# Semigrand Monte Carlo: where do the masses and the fugacity fractions in the identity-change rule come from?

## Question

I want to find the miscibility gap of a model Au–Pt contact alloy by Monte Carlo, holding the total number of atoms fixed and imposing the difference $\Delta\mu=\mu_B-\mu_A$ of the two chemical potentials. The trial move turns an atom of species A into species B, or back. I have its acceptance probability in two forms, one containing $(m_B/m_A)^{3/2}e^{\Delta\mu/kT}$ and the other a ratio $\xi_B/\xi_A$ of fugacity fractions.

Are these the same rule? Why should masses enter a move that displaces nothing, and does it matter how I pick the atom? How does the rule produce the regular-solution isotherm and a jump in composition? I would like two derivations that do not lean on each other, with the assumptions of each.

## Answer

They are the same rule. Route 1 below obtains it from a partition function. Route 2 obtains it from a closed system in which atoms trade places with a gas and none changes its identity.

### Conventions and statement of the result

Take $N$ classical, structureless atoms in a volume $V$ at temperature $T$, with $\beta=1/kT$. Atom $i$ has position $\mathbf r_i$ and identity $s_i\in\{A,B\}$. Write $n=N_B=N-N_A$ and $x=n/N$. The potential energy $U(\mathbf r,s)$ is measured from free atoms, is independent of the masses, and is unchanged by renumbering the atoms. Throughout, $\Delta U$ is the change of $U$ when one A becomes a B at fixed positions.

For species $\sigma$ define the thermal wavelength, the fugacity and the fugacity fraction by

$$\Lambda_\sigma=\sqrt{\frac{2\pi\hbar^2}{m_\sigma kT}},\qquad f_\sigma=\frac{kT}{\Lambda_\sigma^3}\,e^{\beta\mu_\sigma},\qquad \xi_\sigma=\frac{f_\sigma}{f_A+f_B}.$$

Since $\Lambda_\sigma^{-3}\propto m_\sigma^{3/2}$, these definitions give

$$\lambda\equiv\frac{\xi_B}{\xi_A}=\left(\frac{m_B}{m_A}\right)^{3/2}e^{\beta\Delta\mu}.\tag{1}$$

**The move.** Pick one of all $N$ atoms with probability $1/N$, whatever its identity, and propose the other identity. The acceptance probabilities of a change and of the move that undoes it are

$$\mathrm{acc}(A\to B)=\min\{1,R\},\qquad \mathrm{acc}(B\to A)=\min\{1,1/R\},$$

$$R=\left(\frac{m_B}{m_A}\right)^{3/2}e^{-\beta(\Delta U-\Delta\mu)}=\frac{\xi_B}{\xi_A}\,e^{-\beta\Delta U}.\tag{2}$$

Positions are sampled by separate displacement moves at fixed identities.

**The regular solution.** Define the model by $N$ sites, each holding one atom in a harmonic well, with

$$U=\sum_{i=1}^N\left(\varepsilon_{s_i}+\tfrac12\kappa_{s_i}u_i^2\right)+\Omega\,\frac{n(N-n)}{N}.\tag{3}$$

Here $\varepsilon_\sigma$ is the energy at the bottom of the well, $\kappa_\sigma$ is its spring constant, and the displacement $\mathbf u_i$ from the site ranges over all space. The last term gives every unlike pair the energy $\Omega/N$, whatever its separation. For $N\to\infty$ the composition obeys

$$\Delta\mu=\Delta\mu_0+\Omega(1-2x)+kT\ln\frac{x}{1-x},\tag{4}$$

$$\Delta\mu_0=\varepsilon_B-\varepsilon_A+\tfrac32kT\ln\frac{\kappa_B\,m_A}{\kappa_A\,m_B}.\tag{5}$$

Write $\eta=\Delta\mu-\Delta\mu_0$. For $\Omega>2kT$ the equilibrium composition jumps at $\eta=0$ from $x_-$ to $x_+$, where

$$x_\pm=\tfrac12(1\pm y_0),\qquad y_0=\tanh\frac{\Omega y_0}{2kT},\qquad y_0>0.\tag{6}$$

### Route 1: partition function and free-energy minimum

**The ensemble.** Each Cartesian momentum component contributes

$$\frac{1}{2\pi\hbar}\int_{-\infty}^{\infty}e^{-\beta p^2/2m_\sigma}\,dp=\frac1{\Lambda_\sigma}$$

to the canonical partition function, which is therefore

$$Q(N_A,N_B)=\frac{1}{N_A!\,N_B!\,\Lambda_A^{3N_A}\Lambda_B^{3N_B}}\int d\mathbf r^N\,e^{-\beta U}.$$

In the grand canonical ensemble $Q$ is weighted by

$$e^{\beta(\mu_AN_A+\mu_BN_B)}=e^{\beta\mu_AN}\,e^{\beta\Delta\mu\,n}.$$

Restrict that ensemble to one value of $N$. The first factor is then a constant and drops out of every probability, which leaves the semigrand partition function

$$Y(N,V,T,\Delta\mu)=\sum_{n=0}^N e^{\beta\Delta\mu\,n}\,Q(N-n,n).$$

**Identities as coordinates.** The move acts on a list $s=(s_1,\dots,s_N)$, so $Y$ has to be written as a sum over lists. There are $\binom Nn$ lists with $n$ atoms of B. Renumbering the integration variables shows that they all have the same configuration integral. That integral may thus be replaced by its sum over these lists divided by $\binom Nn$, and the factorials combine as

$$\frac{1}{(N-n)!\,n!}\binom Nn^{-1}=\frac1{N!}.$$

The wavelengths and the chemical potential combine as

$$\frac{e^{\beta\Delta\mu\,n}}{\Lambda_A^{3(N-n)}\Lambda_B^{3n}}=\frac{\lambda^n}{\Lambda_A^{3N}}.$$

Hence

$$Y=\frac{1}{N!\,\Lambda_A^{3N}}\sum_s\int d\mathbf r^N\,\lambda^{n(s)}e^{-\beta U(\mathbf r,s)},\tag{7}$$

and the probability density of a state is $\pi(\mathbf r,s)\propto\lambda^{n}e^{-\beta U}$. The masses enter because the momenta have been integrated out: the momentum integral of one atom is proportional to $m_\sigma^{3/2}$, and an identity change replaces one such integral by the other.

**Detailed balance.** Let states $a$ and $b$ differ in the identity of one atom, which is A in $a$ and B in $b$. Each is proposed from the other with probability $1/N$, so detailed balance reads

$$\pi(a)\,\frac1N\,\mathrm{acc}(a\to b)=\pi(b)\,\frac1N\,\mathrm{acc}(b\to a).$$

By (7), $\pi(b)/\pi(a)=\lambda e^{-\beta\Delta U}=R$. The Metropolis pair has this ratio, because $\min\{1,R\}=R\min\{1,1/R\}$ for every $R>0$. This proves (2).

**Distribution of the composition.** Insert (3) into (7). The $N!$ assignments of numbered atoms to sites cancel the $1/N!$, and the displacement integral of each atom gives $e^{-\beta\varepsilon_\sigma}(2\pi kT/\kappa_\sigma)^{3/2}$. Apart from the mixing term, a B in place of an A therefore carries the factor

$$\lambda\,e^{-\beta(\varepsilon_B-\varepsilon_A)}\left(\frac{\kappa_A}{\kappa_B}\right)^{3/2}=e^{\beta\eta},$$

with $\Delta\mu_0$ as in (5). Collecting the lists with equal $n$ gives

$$P(n)\propto\binom Nn\exp\left\{\beta\left[\eta n-\Omega\,\frac{n(N-n)}{N}\right]\right\}.\tag{8}$$

By Stirling's formula, $\ln P=-\beta N[g(x)-\eta x]$ up to a normalising constant and terms of order $\ln N$, where

$$g(x)=\Omega x(1-x)+kT\,[x\ln x+(1-x)\ln(1-x)].$$

There are $N+1$ values of $n$, while the weights differ exponentially in $N$. As $N\to\infty$ the probability thus concentrates at the global minimum of $g(x)-\eta x$. The condition for a stationary point, $g'(x)=\eta$, is (4).

**The jump.** The curvature is

$$g''(x)=-2\Omega+\frac{kT}{x(1-x)}\ \ge\ 4kT-2\Omega,$$

with equality at $x=1/2$. For $\Omega\le2kT$ the slope $g'$ increases strictly from $-\infty$ to $+\infty$, so $x$ is a continuous function of $\eta$.

For $\Omega>2kT$ put $x=(1+y)/2$, which turns the slope into

$$g'=-\Omega y+2kT\,\operatorname{artanh}y.$$

On $0<y<1$ this function is convex, leaves zero with negative slope and diverges at $y=1$. It therefore has a single positive zero, the $y_0$ of (6), and increases beyond it. Because $g(1-x)=g(x)$, the points $x_-$ and $x_+$ are two equally deep global minima of $g$.

Now let $\eta>0$. Any $x<x_+$ has both $g(x)\ge g(x_+)$ and $-\eta x>-\eta x_+$, so it cannot minimise $g-\eta x$. The minimum is the root of (4) above $x_+$, and it tends to $x_+$ as $\eta\to0^+$. By symmetry it tends to $x_-$ as $\eta\to0^-$. The compositions between $x_-$ and $x_+$ are skipped, and they form the miscibility gap.

### Route 2: exchange with a gas and balance of fluxes

**A closed system.** Place beside the sample a vessel with $M$ atoms of an ideal gas mixture of A and B at the same temperature. The gas has no interaction with the sample. The sample keeps $N$ atoms, the vessel keeps $M$, and every atom keeps its identity. The set of masses is then fixed, so the momenta contribute a constant factor, and the canonical probability of a configuration of the whole is proportional to $e^{-\beta U}$, with $U$ the energy of the sample.

Pick one sample atom and one gas atom, each uniformly, and propose to exchange their positions. The proposal is symmetric and preserves volume in configuration space. The canonical Metropolis rule therefore applies: an exchange that puts a B in the place of an A is accepted with probability $\min\{1,e^{-\beta\Delta U}\}$, which contains neither masses nor chemical potentials.

**The sample viewed alone.** Let $a$ be a state of the sample with an A at a certain position, and let the gas then hold $M_A$ and $M_B$ atoms of the two species. Let $b$ be the same state with a B at that position, so that the gas holds $M_A+1$ and $M_B-1$. The step $a\to b$ needs a B partner from the gas, and the step $b\to a$ needs an A partner:

$$W(a\to b)=\frac1N\,\frac{M_B}{M}\,\min\{1,e^{-\beta\Delta U}\},$$

$$W(b\to a)=\frac1N\,\frac{M_A+1}{M}\,\min\{1,e^{\beta\Delta U}\}.$$

These probabilities are independent of the gas positions and of which individual atoms are in the sample. Summing the detailed balance of the whole system over those variables gives $p(a)W(a\to b)=p(b)W(b\to a)$ for the equilibrium density $p$ of the sample. Hence

$$\frac{p(b)}{p(a)}=\frac{M_B}{M_A+1}\,e^{-\beta\Delta U}.\tag{9}$$

Let $M\to\infty$ at fixed $N$, gas density and gas composition. Exchanges alter $M_A$ and $M_B$ by at most $N$, so the prefactor tends to a constant, the ratio of the mole fractions in the gas.

**Identifying the constant.** By the Sackur–Tetrode formula, an ideal gas component of number density $\rho_\sigma$ has $\mu_\sigma=kT\ln(\rho_\sigma\Lambda_\sigma^3)$. Its fugacity is then its partial pressure $\rho_\sigma kT$, so the mole fractions of the gas are its fugacity fractions, and

$$\Delta\mu_{\rm gas}=kT\ln\frac{M_B}{M_A}-\tfrac32kT\ln\frac{m_B}{m_A}.$$

Moving one B into the sample and one A out of it changes the total free energy by $\Delta\mu-\Delta\mu_{\rm gas}$, which vanishes in equilibrium. Thus $M_B/M_A\to\lambda$, and (9) becomes $p(b)/p(a)=R$. On this route the masses enter when the composition of the gas is expressed through $\Delta\mu$.

The vessel can now be discarded. With the symmetric proposal $1/N$, any two acceptance probabilities in the ratio $R$ preserve $p$. Neither may exceed 1, so the largest such pair has its greater member equal to 1. That pair is (2).

**Mean acceptances in the regular solution.** At fixed identities $p\propto e^{-\beta U}$, so by (3) the displacement of an atom of species $\sigma$ has the normalised density

$$G_\sigma(\mathbf u)=\left(\frac{\beta\kappa_\sigma}{2\pi}\right)^{3/2}e^{-\beta\kappa_\sigma u^2/2}.$$

A change that takes $n$ to $n+1$ costs

$$\Delta U=\varepsilon_B-\varepsilon_A+\tfrac12(\kappa_B-\kappa_A)u^2+\Omega\,\frac{N-2n-1}{N}.$$

Inserting this into $R$ and multiplying by $G_A$ turns one Gaussian into the other:

$$G_A\,R=K_n\,G_B,\qquad K_n=\exp\left\{\beta\left[\eta-\Omega\,\frac{N-2n-1}{N}\right]\right\}.$$

The masses, the well energies and the ratio of the Gaussian prefactors have been collected in $\eta$, which reproduces (5). The mean acceptances of the steps $n\to n+1$ and $n+1\to n$ are

$$a_+=\int d^3u\,\min\{G_A,\,K_nG_B\},\qquad a_-=\int d^3u\,\min\{G_B,\,G_A/K_n\}.$$

The first integrand is $K_n$ times the second at every point, so $a_+=K_na_-$.

**Flux balance.** A move changes $n$ by at most one, and $n$ is confined to $0,\dots,N$. In the stationary state the net flux between neighbouring values therefore vanishes. An A is picked with probability $(N-n)/N$ on the way up, and a B with probability $(n+1)/N$ on the way down:

$$P(n)\,\frac{N-n}{N}\,a_+=P(n+1)\,\frac{n+1}{N}\,a_-.$$

It follows that

$$\frac{P(n+1)}{P(n)}=\frac{N-n}{n+1}\,K_n.\tag{10}$$

For $N\to\infty$ at fixed $x$ this becomes

$$kT\ln\frac{P(n+1)}{P(n)}\to\eta-H(x),\qquad H(x)=\Omega(1-2x)+kT\ln\frac{x}{1-x}.$$

So $P$ rises with $n$ where $H<\eta$ and falls where $H>\eta$. Its peaks lie where $H$ crosses $\eta$ from below, and the crossing condition $H(x)=\eta$ is (4).

**The jump.** The slope $H'=-2\Omega+kT/[x(1-x)]$ is nowhere negative for $\Omega\le2kT$, and there is then one peak, which moves continuously with $\eta$. For $\Omega>2kT$ the function $H$ rises, falls and rises again, with turning points at the spinodal compositions

$$x_s^\pm=\tfrac12(1\pm y_s),\qquad y_s=\sqrt{1-2kT/\Omega}.$$

Its values there are $\mp\eta_s$, with $\eta_s=\Omega y_s-2kT\operatorname{artanh}y_s$. For $|\eta|<\eta_s$ the distribution has two peaks, at $x_1<x_2$. Adding the logarithms of (10) between them gives

$$\lim_{N\to\infty}\frac{kT}{N}\ln\frac{P(Nx_2)}{P(Nx_1)}=\int_{x_1}^{x_2}[\eta-H(x)]\,dx\equiv D(\eta).$$

At $\eta=0$ the peaks are the outer zeros of $H$. With $x=(1+y)/2$, the equation $H=0$ reads $\Omega y=2kT\operatorname{artanh}y$, so they are the $x_\pm$ of (6). The antisymmetry $H(1-x)=-H(x)$ then gives $D(0)=0$.

The integrand vanishes at both limits, so $dD/d\eta=x_2-x_1>0$, and $D$ has the sign of $\eta$. The B-rich peak thus outweighs the other by a factor exponential in $N$ for $\eta>0$, and the A-rich peak does so for $\eta<0$. In the limit, $x$ jumps from $x_-$ to $x_+$ at $\eta=0$.

### How the atom is picked

Suppose instead that you first choose the direction, A to B or B to A, with probability $1/2$, and then pick uniformly among the atoms of the starting species, rejecting the trial if there are none. The forward proposal has probability $1/(2N_A)$ and the reverse one $1/[2(N_B+1)]$, with the numbers counted before the forward move. Detailed balance now gives

$$\mathrm{acc}(A\to B)=\min\left\{1,\ \frac{N_A}{N_B+1}\,R\right\},$$

and the reverse move takes the reciprocal of the second entry.

Using (2) with this proposal would multiply the ratio of the stationary weights of $b$ and $a$ by $(n+1)/(N-n)$. That divides the weight of each state by $\binom Nn$ and removes the entropy of mixing from (8). For $\Omega>0$ the remaining exponent is convex in $n$ and largest at an end of the range. As $N\to\infty$, such a simulation would jump from $x=0$ to $x=1$ at every temperature.

### Numbers for a model Au–Pt alloy

Let A be Au and B be Pt, with masses of 196.967 amu and 195.084 amu, at $T$ = 1000 K. Take an assumed mixing parameter $\Omega$ = 0.25 eV, and assume that the spring constants are in the ratio of the bulk moduli $(C_{11}+2C_{12})/3$. The results below rest on these two assumptions and belong to the model.

The compiled room-temperature values listed by Blaschke are $C_{11}$ = 192.44 GPa and $C_{12}$ = 162.98 GPa for Au, and $C_{11}$ = 346.7 GPa and $C_{12}$ = 250.7 GPa for Pt. They give $\kappa_B/\kappa_A$ = 1.64.

The mass factor in (2) is 0.9857. In (5) the masses contribute 1.24 meV and the springs 63.6 meV, so the jump lies 64.9 meV above $\varepsilon_B-\varepsilon_A$. Leaving the mass factor out of (2) would remove the first contribution from the position of the jump and leave $x_\pm$ unchanged, since (6) contains no mass.

Here $\Omega/kT$ = 2.90, and the gap closes at $T_c=\Omega/2k$ = 1451 K. At the chosen temperature it extends from $x_-$ = 0.081 to $x_+$ = 0.919. The spinodal compositions are 0.221 and 0.779, and two peaks coexist for $|\eta|$ below 30.9 meV.

At finite $N$ the mean $\langle x\rangle$ from (8) is a ratio of finite sums of exponentials. It is therefore smooth in $\eta$, and it equals $1/2$ at $\eta=0$ by symmetry. The table compares it with the root of (4) above $x_+$.

| $\eta$ (meV) | $\langle x\rangle$ for $N$ = 100 | $x$ for $N\to\infty$ |
|---|---|---|
| 0.5 | 0.598 | 0.920 |
| 2 | 0.811 | 0.922 |
| 10 | 0.928 | 0.932 |

Reversing the sign of $\eta$ replaces each composition by one minus itself.

The plot below shows the composition against $\eta$ for both signs, at $T$ = 1000 K and $\Omega$ = 0.25 eV. For $N\to\infty$ it follows the stable root of (4) and jumps at $\eta=0$ across the miscibility gap, from $x_-$ = 0.081 to $x_+$ = 0.919. For $N$ = 100 the mean from (8) crosses the gap smoothly within a few meV and lies close to the limiting isotherm farther out.

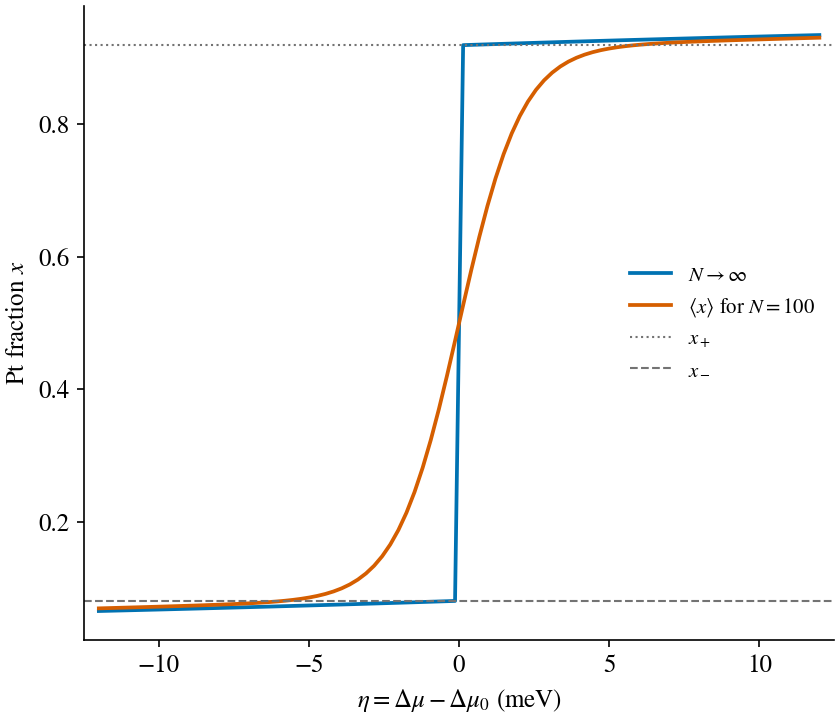

### What each route assumes

**Both routes** assume classical, structureless atoms at fixed $N$, $V$ and $T$, a potential energy independent of the masses, and a uniform choice among all $N$ atoms. For averages along the chain to converge to ensemble averages, the identity changes and displacement moves together must be ergodic. The acceptance rule (2) needs no particular form of $U$. The isotherm (4) and the jump need in addition the model (3) and the limit $N\to\infty$.

**Route 1** assumes the grand canonical weights and the canonical partition function of the mixture, with its factor $1/(N_A!\,N_B!)$ and the same phase-space cell $2\pi\hbar$ for both species. It needs no description of a reservoir. Its term $kT\ln[x/(1-x)]$ comes from counting arrangements with Stirling's formula, and it selects the equilibrium composition as the global minimum of $g-\eta x$.

**Route 2** assumes the canonical distribution for a closed system and an ideal gas reservoir that has no interaction with the sample, with $M\to\infty$ taken before $N\to\infty$. These premises give the rule in terms of the mole fractions of the gas. The form with masses and $\Delta\mu$ needs also the Sackur–Tetrode chemical potential and the equality of $\Delta\mu$ in gas and sample. Its term $kT\ln[x/(1-x)]$ comes from the odds of picking an A or a B, and it selects the equilibrium composition by the sign of $D$.

The ratio of successive terms of (8) is (10), and that ratio together with normalisation fixes $P(n)$. The two routes therefore give the same distribution of compositions at every finite $N$.